How column width and tilt respond in a thick faceted coating

The question

A model coating of the kind of thick faceted TiN grows from a row of small crystals to a height of 5000 nm. Each crystal ends in a pointed tip, and tips that lean sideways are buried by tips that stand more upright. One condition of the growth is now changed at a time. Does the mean column width rise or fall, does the tilt of the surviving columns rise or fall, and by what factor?

The changes are:

A. the height is raised to 20000 nm;
B. the mean seed spacing is doubled;
C. the range of seed tilts is halved;
D. all seed axes are turned to one side by the same slope;
E. the growth speed is doubled.

The model and its conventions

The row is one-dimensional: x runs along the substrate and h is the height above it. All seeds start at h = 0 at the same time. Their positions are random and independent, with a mean spacing w₀, assumed to be 20 nm. The tilt q is the tangent of the angle between a crystal's axis and the film normal, positive for a lean towards larger x. The tilts are independent of position and spread evenly between −Q and +Q, with an assumed Q = 0.5.

A tip is formed by two facets placed symmetrically about the crystal's axis, with normals at an angle β to it. Both facets advance at normal speed u. The tip then moves along the axis with speed V = u/cos β, the same for every crystal. Its path is the straight line

x(h) = x(0) + q h,

so the sideways drift is proportional to the tilt. The tip reaches height h at the time (h/V)√(1 + q²). Where two paths cross, the tip with the smaller |q| therefore arrives first. The model takes this as its rule of selection: a tip is buried where its path meets that of a living tip with smaller |q|.

The seeds enter through one density, the number of seeds per unit length and per unit tilt:

g = 1/(2 Q w₀).

Two quantities describe the film at height h. The mean column width w is the inverse of the number of living tips per unit length. The half-survival tilt q½ is the tilt at which half of the seeds are still alive.

Reasoning: two opposing demands

A tip with tilt q is threatened by seeds more upright than itself. There are 2gq of these per unit length, so their spacing is 1/(2gq). The tip drifts sideways by qh. It comes into danger when the drift is comparable with the spacing:

q h ~ 1/(2 g q).

This gives q ~ 1/√(2gh). The survivors are then spaced by about 1/(2gq), which gives w ~ √(h/(2g)). Width grows as the square root of height, and tilt falls as its inverse square root.

With g = 1/(2Qw₀), both quantities contain the product Q w₀. A larger product means fewer upright competitors. The survivors are then both wider and more tilted. A larger height acts differently, because it makes them wider and less tilted. These two patterns settle the signs for changes A to C.

Calculation: why the exponent is one half

First let the even spread of tilts extend without limit at the same density g. Stretch all positions by a factor λ, divide all tilts by λ, and multiply all heights by λ². Two paths starting at x₁ and x₂ cross at

h = (x₂ − x₁)/(q₁ − q₂),

and this height is multiplied by λ², as required. The order of the |q| is unchanged, so the same tip wins each meeting. The density g is unchanged too, because the stretch in x cancels the compression in q. The stretched film is thus statistically the same film at height λ²h. Its columns are λ times wider and its tilts λ times smaller, so w ∝ √h and q½ ∝ 1/√h at fixed g.

A second stretch fixes the dependence on g. Multiply positions and heights by a and keep the tilts. The crossings are preserved, g becomes g/a and w becomes aw. Together the two stretches give

w = C √(h/g) = C √(2 Q w₀ h),
q½ = D/√(g h) = D √(2 Q w₀/h),

where C and D are pure numbers.

Calculation: limits on the two pure numbers

Follow a tip with tilt q > 0. A more upright tip that starts behind it cannot catch it, so the danger comes from ahead. A seed with tilt p, where |p| < q, has a path that crosses within height h if it starts less than (q − p)h ahead. The mean number of such seeds is

g h ∫ (q − p) dp from −q to q = 2 g h q².

If there are none, the tip survives. For random independent positions, the probability of none is exp(−2ghq²). This is a lower limit on the survival probability S.

Now consider the seeds ahead that lean the same way, 0 < p < q. Their mean number within reach is

g h ∫ (q − p) dp from 0 to q = g h q²/2.

One such seed is enough to bury the tip by height h. If the seed is alive at the crossing, it buries the tip there. If it was buried earlier, the tip that buried it has a smaller |tilt| and hence a slope below p. That tip's path stays on the near side of the seed's path and meets ours sooner. If it is buried in turn, the same argument applies to its successor. The number of seeds within reach is finite, so the chain ends with our tip buried. Therefore

exp(−2ghq²) ≤ S ≤ exp(−ghq²/2).

By symmetry the limits hold for negative q as well. Multiplying by g and integrating over all tilts gives limits on the number of living tips per unit length:

√(πg/(2h)) ≤ 1/w ≤ √(2πg/h).

Hence C lies between 1/√(2π) and √(2/π). Setting each limit on S equal to 1/2 shows that D lies between √(ln 2/2) and √(2 ln 2).

For the starting film, w lies between 126 nm and 252 nm, and q½ lies between 0.0372 and 0.0745. The limits leave C and D open within a factor of 2, but both numbers cancel when two films are compared.

Calculation: the finite range of tilts

More tilted tips do not affect the fate of more upright ones. Cutting the seed tilts off at ±Q therefore leaves every survivor with |q| < Q unchanged. The tips beyond a cutoff q_c number at most

√(2πg/h) erfc(q_c √(gh/2))

per unit length. Divided by the lower limit on 1/w, this is a fraction 2 erfc(q_c √(gh/2)). Over all films compared here, the largest value of this fraction is 1.5 × 10⁻⁴. The factors for w below are those of the unlimited spread and hold to this order. The half-survival tilts lie inside the cutoffs, so their factors are unaffected.

Change A: a thicker film

Reasoning. More height gives leaning tips more room to drift into upright neighbours. Width rises and tilt falls.

Calculation. The height grows by a factor 4. The width is multiplied by 2 and the half-survival tilt by 0.500. The new width lies between 252 nm and 505 nm.

Change B: seeds further apart

Reasoning. Wider seed spacing gives wider columns, but the film has also passed through less selection: a tip must drift further to meet a competitor. Width rises by less than the spacing does, and tilt rises too.

Calculation. With w₀ raised to 40 nm, both w and q½ are multiplied by √2 = 1.41. To restore the original tilt, the ratio w₀/h must return to its first value, which takes a height of 10000 nm. At that height the width is 2 times that of the starting film.

Change C: better aligned seeds

Reasoning. Halving the range of tilts at fixed spacing puts more seeds near the upright direction. Upright neighbours drift apart or together slowly, so more of them survive. Tilt falls, and the columns become narrower.

Calculation. With Q lowered to 0.25, g doubles. Both w and q½ are multiplied by 1/√2 = 0.707. Better alignment at the start and greater height both reduce the tilt, yet they move the width in opposite directions.

If changes B and C are made together, the product Q w₀ returns to its first value. Width and half-survival tilt are then the same as in the starting film.

Change D: all axes turned to one side

Reasoning. It is tempting to expect the whole film to lean. Selection, however, favours the smallest |q|, and seeds near q = 0 are still present at the same density.

Calculation. Let every tilt be increased by 0.2, so that the range runs from −0.300 to 0.700. The density g is unchanged, and the spread remains complete for |q| < 0.300. Within that band every survival probability is the same as before. The tips outside it are covered by the fraction given above, with q_c = 0.300. To that order the width does not change, and q½ does not change at all.

Change E: faster growth

Reasoning. Speed changes when two tips reach a crossing, but it changes neither the place of the crossing nor the order of arrival.

Calculation. At fixed height both factors are 1. At fixed deposition time, the height Vt of an upright tip doubles. The width at that height is then multiplied by √2 = 1.41 and the half-survival tilt by 1/√2 = 0.707.

Reading the cause from the response

The two laws combine into

w/q½ = (C/D) h and w q½ = 2 C D Q w₀.

The ratio depends on height alone, and the product depends on the seeds alone. If width and tilt change by the same factor, the seeds have changed. If they change by inverse factors, the height has changed. These conclusions rest on the premises used: a one-dimensional row, equal tip speeds, random independent seeds, an even density of tilts around q = 0, and burial at the crossing of paths.

A change of height moves the film along a falling line and a change of Q w₀ moves it along a rising one; the two lines cross at the starting film, where both factors are 1. Plotted is the factor for w against the factor for q½, with the seeds held at Q = 0.5 and w₀ = 20 nm on the falling line and the height held at 5000 nm on the rising line. The points mark changes A, B and C, and change E at fixed deposition time.

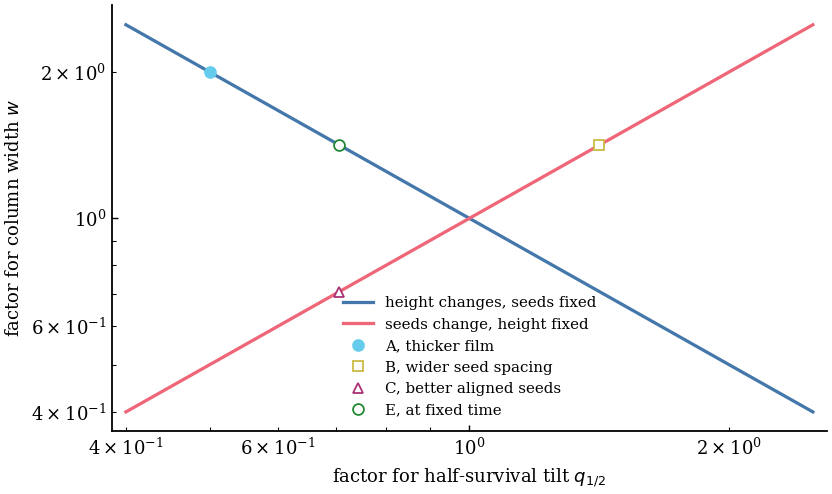

